Dear Katrin,

You ask which embedded-atom parameters your sound velocities on nickel determine, and whether a model with nearest neighbours alone can reproduce them. The ratio $C_{44}/C'$ decides the second question before any function is chosen. Here $C'=(C_{11}-C_{12})/2$, and the indices of the elastic constants refer to the cubic axes.

\section*{The readings}

The values below are made for this exercise and rounded as data are. They stand for one run on an fcc nickel crystal with the wave vector along [110], converted to moduli $\rho_m v^2$, where $\rho_m$ is the mass density and $v$ the phase velocity.

\begin{center}
\begin{tabular}{llll}
polarisation & modulus & reading (GPa) & standard error (GPa)\\
{}[110] & $C_L$ & 324 & 3\\
{}[001] & $C_{44}$ & 123 & 1\\
{}[1$\bar1$0] & $C'$ & 49.0 & 0.5
\end{tabular}
\end{center}

The lattice parameter is $a=$ 0.350 nm with standard error $\sigma_a=$ 0.001 nm. The errors in the table are independent. In addition, density and path length give all three moduli a common fractional error with standard deviation $g=$ 0.01, independent of the error in $a$.

For a unit wave vector $\mathbf n$ the moduli are the eigenvalues of $\Gamma_{ik}=\sum_{jl}C_{ijkl}n_jn_l$. Applying this matrix to the three polarisations gives $C_{44}$, $C'$ and
\begin{equation}
C_L=\tfrac12(C_{11}+C_{12})+C_{44}=C_{12}+C'+C_{44}.
\label{long}
\end{equation}

The problem is to find the parameters of the model from these four numbers, with their errors.

\section*{The model and its elastic constants}

The energy per atom is
\begin{equation}
E=F(\rho)+\tfrac12\sum\phi(r),\qquad \rho=\sum f(r),
\end{equation}
with sums over the neighbours of one atom. The functions $F$, $\phi$ and $f$ are twice continuously differentiable. I treat a static lattice at zero stress and take your readings as its elastic constants. The primitive cell holds one atom, so a homogeneous strain leaves no internal displacement to relax.

Let $\eta_{ij}$ be the Lagrangian strain. A bond $\mathbf r$ then changes its squared length from $r^2$ to $r^2+2u$, with $u=\sum_{ij}\eta_{ij}r_ir_j$, and its length becomes $r+u/r-u^2/(2r^3)$ to second order. With $\rho_0$ the density at the unstrained site, define the effective pair function
\begin{equation}
\psi(r)=\phi(r)+2F'(\rho_0)f(r).
\end{equation}
Expanding the energy to second order gives
\begin{equation}
\delta E=\frac12\sum\frac{\psi'}{r}u
+\frac14\sum\left(\psi''-\frac{\psi'}{r}\right)\frac{u^2}{r^2}
+\frac12F''(\rho_0)\left(\sum\frac{f'}{r}u\right)^2 .
\label{expand}
\end{equation}

In a cubic crystal $\sum(\psi'/r)r_ir_j=\tfrac13\delta_{ij}\sum r\psi'$. Zero stress therefore means
\begin{equation}
\sum r\,\psi'(r)=0 .
\label{stress}
\end{equation}
The same symmetry reduces the last bracket in (\ref{expand}) to $w\sum_i\eta_{ii}$, with $w=\tfrac13\sum rf'(r)$. Comparing $\delta E/\Omega$ with $\tfrac12\sum C_{ijkl}\eta_{ij}\eta_{kl}$, where $\Omega$ is the volume per atom, yields
\begin{equation}
C_{ijkl}=\frac1{2\Omega}\sum\left(\psi''-\frac{\psi'}{r}\right)\frac{r_ir_jr_kr_l}{r^2}
+\frac{M}{\Omega}\,\delta_{ij}\delta_{kl},\qquad M=F''(\rho_0)w^2 .
\label{cijkl}
\end{equation}
The many-body term $M$ adds equally to $C_{11}$ and $C_{12}$ and adds nothing to $C_{44}$. It therefore drops out of both shear constants.

\section*{Nearest neighbours alone}

Let $\phi$ and $f$ vanish beyond the first shell, at and near the distances of all further shells. Condition (\ref{stress}) then has one distance in it, $r_0$, and gives $\psi'(r_0)=0$. The twelve fcc neighbours lie at $(\pm1,\pm1,0)r_0/\sqrt2$ and permutations, so $\sum x^4=2r_0^4$ and $\sum x^2y^2=r_0^4$. Equation (\ref{cijkl}) becomes
\begin{equation}
C_{44}=\frac{r_0^2\psi''(r_0)}{2\Omega},\qquad
C'=\frac{r_0^2\psi''(r_0)}{4\Omega},\qquad
\frac{C_{44}}{C'}=2 ,
\label{two}
\end{equation}
the ratio being defined for $\psi''(r_0)\neq0$. No choice of $F$, $\phi$ and $f$ within the stated premises changes it.

In bcc the eight neighbours lie at $(\pm1,\pm1,\pm1)r_0/\sqrt3$. There $\sum x^4=\sum x^2y^2=8r_0^4/9$, and again $\psi'(r_0)=0$. Hence $C'=0$ in a nearest-neighbour bcc model, also for every choice of the functions.

\section*{The test on your readings}

Your ratio is 2.51 with standard error 0.033. To first order its variance is
\begin{equation}
\sigma^2\!\left(\frac{C_{44}}{C'}\right)=\left(\frac{C_{44}}{C'}\right)^2
\left(\frac{\sigma_{44}^2}{C_{44}^2}+\frac{\sigma'^2}{C'^2}\right),
\end{equation}
where $\sigma_{44}$ and $\sigma'$ are the independent errors of $C_{44}$ and $C'$. The common scale error cancels, because it multiplies both moduli by one factor.

A linear test avoids the quotient. By (\ref{two}) the difference $D=C_{44}-2C'$ vanishes in the nearest-neighbour model. A common factor leaves zero at zero, so under this hypothesis the variance of $D$ is $\sigma_{44}^2+4\sigma'^2$. Your readings give $D=$ 25.0 GPa with a standard error of 1.4 GPa, which is 17.7 standard errors from zero. At a criterion of five standard errors the nearest-neighbour model is rejected.

The conflict also shows in the one curvature that the model has. With $r_0=a/\sqrt2$ and $\Omega=a^3/4$, equation (\ref{two}) gives $\psi''(r_0)=aC_{44}$ from one shear wave and $\psi''(r_0)=2aC'$ from the other. These are 43.0 N/m and 34.3 N/m. To reconcile them with $C_{44}$ held fixed, $C'$ would have to read 61.5 GPa.

The compiled room-temperature values for nickel listed by D. N. Blaschke are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. Their ratio is 2.67, on the same side of 2 as yours. A nearest-neighbour model matched to that $C_{44}$ would have $C'=$ 62.1 GPa, against 46.6 GPa from the list.

\section*{A second shell}

Now let $\phi$ and $f$ reach the second shell and vanish at and near all further ones. The distances are $r_1=a/\sqrt2$ and $r_2=a$. Define one stiffness for each shell,
\begin{equation}
k_n=\psi''(r_n)-\frac{\psi'(r_n)}{r_n},\qquad n=1,2 .
\end{equation}
The six second neighbours at $(\pm a,0,0)$ and permutations have $\sum x^4=2a^4$ and $\sum x^2y^2=0$. Equation (\ref{cijkl}) then gives
\begin{equation}
C_{44}=\frac{k_1}{a},\qquad
C'=\frac{k_1+4k_2}{2a},\qquad
C_{12}-C_{44}=\frac{4M}{a^3}.
\label{forward}
\end{equation}
The ratio is no longer fixed:
\begin{equation}
\frac{C_{44}}{C'}=\frac{2k_1}{k_1+4k_2}.
\end{equation}
With both shear constants positive, $k_1$ and $k_1+4k_2$ are positive. The ratio then exceeds 2 if and only if $k_2<0$. Your readings and the compiled values thus both require a negative second-shell stiffness in this model.

The plot below shows $C_{44}/C'$ in the two-shell model against $k_2/k_1$, the only quantity on which it depends, with your ratio and the compiled one as horizontal lines. The curve falls through 2 at $k_2=0$ and meets both lines to the left of that point, yours at $k_2/k_1=$ -0.051. A second-shell stiffness that is small beside $k_1$ is thus enough to account for your ratio.

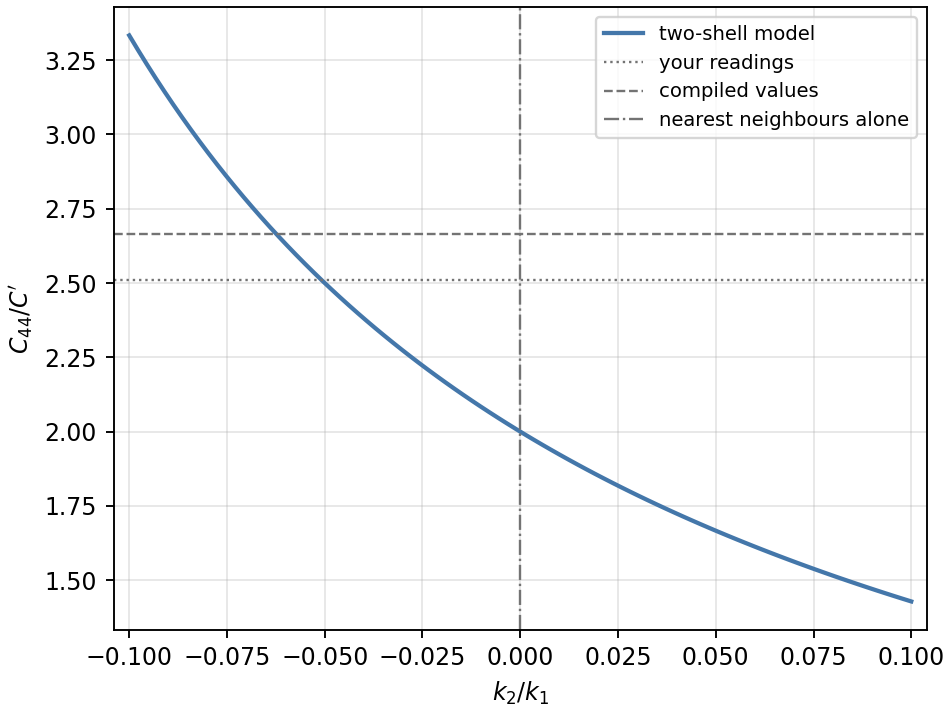

Equation (\ref{long}) gives $C_{12}-C_{44}=C_L-C'-2C_{44}$. Inverting (\ref{forward}) yields
\begin{equation}
k_1=aC_{44},\qquad
k_2=\frac a4\,(2C'-C_{44}),\qquad
M=\frac{a^3}{4}\,(C_L-C'-2C_{44}).
\label{inverse}
\end{equation}
Three moduli and the lattice parameter thus fix three parameters, and no misfit remains to test this larger model.

\section*{How the errors carry through}

Each parameter in (\ref{inverse}) has the form $p=a^mL$, with $L=\sum_i\lambda_ic_i$ a linear combination of the measured moduli $c_i$. The common fractional error changes $L$ by a multiple of $L$ itself, while the independent errors $\sigma_i$ add in squares. To first order,
\begin{equation}
\sigma_p^2=p^2\left(\frac{m^2\sigma_a^2}{a^2}+g^2\right)+a^{2m}\sum_i\lambda_i^2\sigma_i^2 .
\label{prop}
\end{equation}
With $\sigma_L$ the independent error of $C_L$, the three cases are
\begin{align}
\sigma^2(k_1)&=k_1^2\left(\frac{\sigma_a^2}{a^2}+g^2\right)+a^2\sigma_{44}^2,\\
\sigma^2(k_2)&=k_2^2\left(\frac{\sigma_a^2}{a^2}+g^2\right)+\frac{a^2}{16}\left(4\sigma'^2+\sigma_{44}^2\right),\\
\sigma^2(M)&=M^2\left(\frac{9\sigma_a^2}{a^2}+g^2\right)+\frac{a^6}{16}\left(\sigma_L^2+\sigma'^2+4\sigma_{44}^2\right).
\end{align}
The two stiffnesses share the reading $C_{44}$, the length $a$ and the common scale, so their errors are correlated:
\begin{equation}
\mathrm{cov}(k_1,k_2)=k_1k_2\left(\frac{\sigma_a^2}{a^2}+g^2\right)-\frac{a^2\sigma_{44}^2}{4}.
\end{equation}

The solution of the inverse problem is

\begin{center}
\begin{tabular}{lll}
parameter & value & standard error\\
$k_1$ (N/m) & 43.0 & 0.6\\
$k_2$ (N/m) & -2.19 & 0.13\\
$M$ (eV) & 1.94 & 0.24
\end{tabular}
\end{center}

The correlation coefficient of $k_1$ and $k_2$ is -0.57. Since $w^2$ cannot be negative, the positive $M$ makes $F''(\rho_0)$ positive: the embedding function is convex at the density of the unstrained site.

\section*{What stays open, and what to measure next}

The moduli do not separate the two terms in each $k_n$. For two shells, condition (\ref{stress}) reads $\psi'(r_1)/r_1=-\psi'(r_2)/r_2$. Call this common value $t$. Then
\begin{equation}
\psi''(r_1)=k_1+t,\qquad \psi''(r_2)=k_2-t,
\end{equation}
and every $t$ gives the same three moduli. Nor can $F''(\rho_0)$ be separated from $w$. Replacing $f$ by $\lambda f$ and $F(\rho)$ by $F(\rho/\lambda)$, with $\lambda>0$, leaves all energies unchanged, while $w$ grows by $\lambda$ and $F''(\rho_0)$ falls by $\lambda^2$.

For a sharper $M$, repeat the longitudinal wave: $\sigma_L^2$ supplies a fraction 0.68 of the sum $\sigma_L^2+\sigma'^2+4\sigma_{44}^2$. Halving $\sigma_L$ alone lowers the standard error of $M$ to 0.17 eV. For a sharper $k_2$ the two shear waves deserve equal effort, because $2\sigma'=\sigma_{44}$ in your table and both enter its variance with the same weight.

With best regards,

Martin